# Time constants of an RC tree and of a uniform open line

**Conventions.** An ideal voltage source holds the root of a tree of resistors at a fixed voltage. Each of the $N$ other nodes carries one capacitor $C_k>0$ to ground, and every resistor is positive. There are no resistors to ground, no coupling capacitors and no inductances. The deviation of node $k$ from the root voltage is $v_k(t)$. A natural time constant $\tau$ belongs to a motion in which all $v_k$ vary as $e^{-t/\tau}$. Bold letters are matrices; plain $R$ and $C$ are the total resistance and capacitance of a line.

## Problem 1: Equation of motion

Let $R_{jk}$ be the sum of the resistors shared by the paths from node $j$ to the root and from node $k$ to the root. Show that $\mathbf v=-\mathbf R\mathbf C\,\dot{\mathbf v}$, with $\mathbf C=\mathrm{diag}(C_1,\dots,C_N)$, and that $\mathbf R$ is symmetric and positive definite.

**Solution.** Capacitor $k$ sends the current $i_k=-C_k\dot v_k$ into the tree. Since there is one path to the root, $i_k$ flows through the resistors of that path. The voltage $v_j$ is the sum of the drops along the path of $j$, and $i_k$ contributes to it through the shared resistors:

$$v_j=\sum_k R_{jk}\,i_k=-\sum_k R_{jk}C_k\dot v_k .$$

The definition of $R_{jk}$ is symmetric in $j$ and $k$. For any real vector $\mathbf x$, collecting the terms of each resistor $r_b$ gives

$$\mathbf x^{\mathsf T}\mathbf R\,\mathbf x=\sum_b r_b\Big(\sum_{k\ \text{beyond}\ b}x_k\Big)^2\ge 0 .$$

If this vanishes, every inner sum is zero. At an end node the inner sum is $x_k$ itself, so $x_k=0$ there. Working inwards from the end nodes gives $x_k=0$ at every node. Hence $\mathbf R$ is positive definite.

## Problem 2: Sum rule and bounds

Show that there are $N$ positive time constants, counted with multiplicity, and that

$$\sum_{n=1}^N\tau_n=T_P,\qquad T_P=\sum_{k=1}^N R_{kk}C_k .$$

Deduce bounds on the largest one, $\tau_1$.

**Solution.** Inserting $\mathbf v=\boldsymbol\varphi\,e^{-t/\tau}$ gives $\mathbf R\mathbf C\boldsymbol\varphi=\tau\boldsymbol\varphi$. With $\boldsymbol\psi=\mathbf C^{1/2}\boldsymbol\varphi$ this becomes

$$\mathbf S\boldsymbol\psi=\tau\boldsymbol\psi,\qquad \mathbf S=\mathbf C^{1/2}\mathbf R\,\mathbf C^{1/2}.$$

The matrix $\mathbf S$ is symmetric and positive definite, so it has $N$ positive eigenvalues. Their sum is its trace, $\sum_k C_k^{1/2}R_{kk}C_k^{1/2}=T_P$.

The largest of $N$ positive numbers is at least their mean and at most their sum:

$$\frac{T_P}{N}\le\tau_1\le T_P .$$

The lower bound is attained by $N$ separate branches at the root, each with the same product of resistance and capacitance. The upper bound is attained for $N=1$; for $N\ge2$ the other positive terms make it strict.

## Problem 3: A branched tree

A resistor $r$ joins the root to node 1. Two further resistors $r$ join node 1 to nodes 2 and 3. Each node carries a capacitance $c$.

(a) Find the time constants and check the sum rule.

(b) All nodes start at $v_k=V_0$. Find the area $A_i=\int_0^\infty (v_i/V_0)\,dt$ and compare $A_2$ with $T_P$.

**Solution.** (a) The shared paths give

$$\mathbf R\mathbf C=rc\begin{pmatrix}1&1&1\\1&2&1\\1&1&2\end{pmatrix},\qquad T_P=5rc .$$

The vector $(0,1,-1)$ has $\tau=rc$. A vector $(a,b,b)$ requires $a+2b=qa$ and $a+3b=qb$, where $q=\tau/rc$. Eliminating $a$ and $b$ gives $q^2-4q+1=0$, so $q=2\pm\sqrt3$. The three time constants add up to $(1+4)rc=5rc$. The slowest is 3.73 $rc$, between $5rc/3$ and $5rc$.

(b) Integrate $\mathbf v=-\mathbf R\mathbf C\dot{\mathbf v}$ over time. Since all $\tau_n>0$, $\mathbf v$ vanishes at late times, and

$$A_i=\sum_k R_{ik}C_k .$$

For node 2 this is $(1+2+1)rc=4rc$, which is less than $T_P$. In any tree $R_{ik}\le R_{kk}$, so $A_i\le T_P$. Equality holds when the path of $i$ contains the path of every $k$, as at the far end of an unbranched line.

## Problem 4: From ladder to line

Divide a line into $N$ sections, each with a series resistor $R/N$ followed by a capacitor $C/N$ to ground. The far end is open.

(a) Find $T_P$.

(b) Find all time constants.

(c) Let $N\to\infty$ at fixed $R$ and $C$.

**Solution.** (a) Here $R_{kk}=kR/N$, hence

$$T_P=\frac{RC}{N^2}\sum_{k=1}^N k=\frac{N+1}{2N}\,RC .$$

(b) The node equations are

$$\frac CN\,\dot v_k=\frac NR\,(v_{k-1}-2v_k+v_{k+1}),\qquad v_0=0,\quad v_{N+1}=v_N .$$

The last condition states that no current leaves the open end. With $v_k=\sin(k\theta)\,e^{-t/\tau}$,

$$\tau=\frac{RC}{4N^2\sin^2(\theta/2)} .$$

The end condition becomes $2\cos[(N+\tfrac12)\theta]\sin(\theta/2)=0$, so

$$\theta_n=\frac{(2n-1)\pi}{2N+1},\qquad n=1,\dots,N .$$

These angles lie between 0 and $\pi$ and give $N$ different values of $\tau$, which is the complete set.

(c) At fixed $n$, $N\theta_n\to(2n-1)\pi/2$, and therefore

$$\tau_n\to\frac{4RC}{(2n-1)^2\pi^2},\qquad \tau_1\to\frac{4RC}{\pi^2} .$$

To carry the sum to the limit, use $\sin y\ge 2y/\pi$ for $0\le y\le\pi/2$. It gives, for every $N\ge1$,

$$\tau_n\le\frac{(2N+1)^2}{4N^2}\,\frac{RC}{(2n-1)^2}\le\frac{9RC}{4(2n-1)^2} .$$

The right-hand side is summable and independent of $N$, so by dominated convergence the limit may be taken term by term:

$$\sum_{n=1}^\infty\frac{4RC}{(2n-1)^2\pi^2}=\lim_{N\to\infty}\frac{N+1}{2N}RC=\frac{RC}{2} .$$

The slowest mode carries the fraction $8/\pi^2$ of this sum, or 81.1 %.

## Problem 5: A lower bound that survives the limit

For the line, $T_P/N$ tends to zero. Use the sum of the squares, $Q=\sum_n\tau_n^2$, to obtain a positive lower bound and a sharper upper bound.

**Solution.** Since $\tau_n\le\tau_1$, $Q\le\tau_1T_P$. Since $\tau_1^2$ is one term of $Q$, $\tau_1^2\le Q$. Thus

$$\frac{Q}{T_P}\le\tau_1\le\sqrt Q,\qquad Q=\mathrm{tr}\,\mathbf S^2=\sum_{j,k}R_{jk}^2C_jC_k .$$

In the ladder $R_{jk}=\min(j,k)\,R/N$. The value $\min(j,k)=m$ occurs $2(N-m)+1$ times, so

$$Q=\frac{(RC)^2}{N^4}\sum_{m=1}^N m^2\,[2(N-m)+1]=(RC)^2\,\frac{(N+1)(N^2+N+1)}{6N^3} .$$

For $N\to\infty$, $Q\to(RC)^2/6$ and $T_P\to RC/2$. The bounds become

$$\frac{RC}{3}\le\tau_1\le\frac{RC}{\sqrt6} .$$

In units of $RC$, the limits are 0.333 and 0.408, and $4/\pi^2$ is 0.405.

## Problem 6: Decay at the open end

The whole line starts at the deviation $V_0$ from the source voltage. Find the deviation at the far end for $t>0$, and a time after which it stays below $fV_0$, where $0<f<1$.

**Solution.** With $s$ the distance from the source divided by the length, the node equations become

$$RC\,\frac{\partial v}{\partial t}=\frac{\partial^2v}{\partial s^2},\qquad v(0,t)=0,\quad \frac{\partial v}{\partial s}(1,t)=0 .$$

The modes are $\sin(\kappa_ns)\,e^{-t/\tau_n}$ with $\kappa_n=(2n-1)\pi/2$ and $\tau_n=RC/\kappa_n^2$, in agreement with Problem 4. The initial value $V_0$ has the coefficients

$$a_n=2V_0\int_0^1\sin(\kappa_ns)\,ds=\frac{4V_0}{(2n-1)\pi} .$$

Since $\sin\kappa_n=(-1)^{n+1}$ and $\tau_n=\tau_1/(2n-1)^2$,

$$\frac{v(1,t)}{V_0}=\frac4\pi\left[e^{-t/\tau_1}-\frac13e^{-9t/\tau_1}+\frac15e^{-25t/\tau_1}-\cdots\right].$$

The terms alternate in sign and decrease in size, so the bracket is smaller than its first term. The deviation therefore stays below $fV_0$ from the time

$$t_f=\tau_1\ln\frac{4}{\pi f}$$

onwards. At $t_f$ it falls short of $fV_0$ by a relative amount of less than $\tfrac13e^{-8t_f/\tau_1}=\tfrac13(\pi f/4)^8$.

## Problem 7: A uniform open metal line

A model metal line is 0.1 mm long, 30 nm wide and 60 nm high. Its assumed effective resistivity is 50 Ω nm, and its assumed capacitance to ground per length is 200 pF/m. An ideal source drives one end; the other end is open.

(a) Find the sum of the time constants and the slowest one.

(b) Bracket the slowest one by the two sums of Problem 5.

(c) Find $t_f$ for $f=$ 0.1, and the value obtained if $\tau_1$ is replaced by its upper bound $T_P$.

**Solution.** (a) With resistivity $\rho$, length $L$, width $w$, height $h$ and capacitance per length $c_\ell$,

$$R=\frac{\rho L}{wh},\qquad C=c_\ell L .$$

| Quantity | Value |
|---|---|
| $R$ | 2780 Ω |
| $C$ | 0.0200 pF |
| $RC$ | 55.6 ps |
| Sum of all time constants, $RC/2$ | 27.8 ps |
| Slowest time constant, $4RC/\pi^2$ | 22.5 ps |
| Second time constant, $\tau_1/9$ | 2.50 ps |

(b) The bounds $RC/3$ and $RC/\sqrt6$ are 18.5 ps and 22.7 ps. They enclose the slowest time constant without a solution for the modes.

(c) The far end stays within the fraction $f$ of the initial deviation from $t_f=$ 57.3 ps onwards. Replacing $\tau_1$ by $T_P$ gives 70.7 ps, longer by the factor $\pi^2/8$. Together with the first-term bound of Problem 6, the sum rule thus supplies a safe settling time for this line.

How closely do the two first-term bounds, with $\tau_1$ and with $T_P$ in its place, follow the decay at the open end? The plot shows them with the full series for this line, at $RC=$ 55.6 ps, and marks the level $f=$ 0.1. The bound with $\tau_1$ soon merges with the full series and meets the level at 57.3 ps, while the bound with $T_P$ stays above both at later times and meets it only at 70.7 ps.

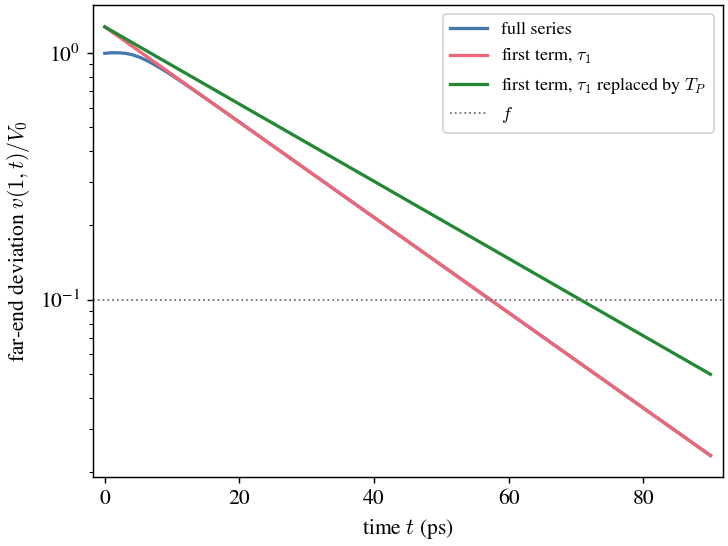

Both $R$ and $C$ are proportional to $L$ at fixed cross-section, resistivity and capacitance per length. Doubling the length therefore multiplies every time constant, their sum and $t_f$ by 4.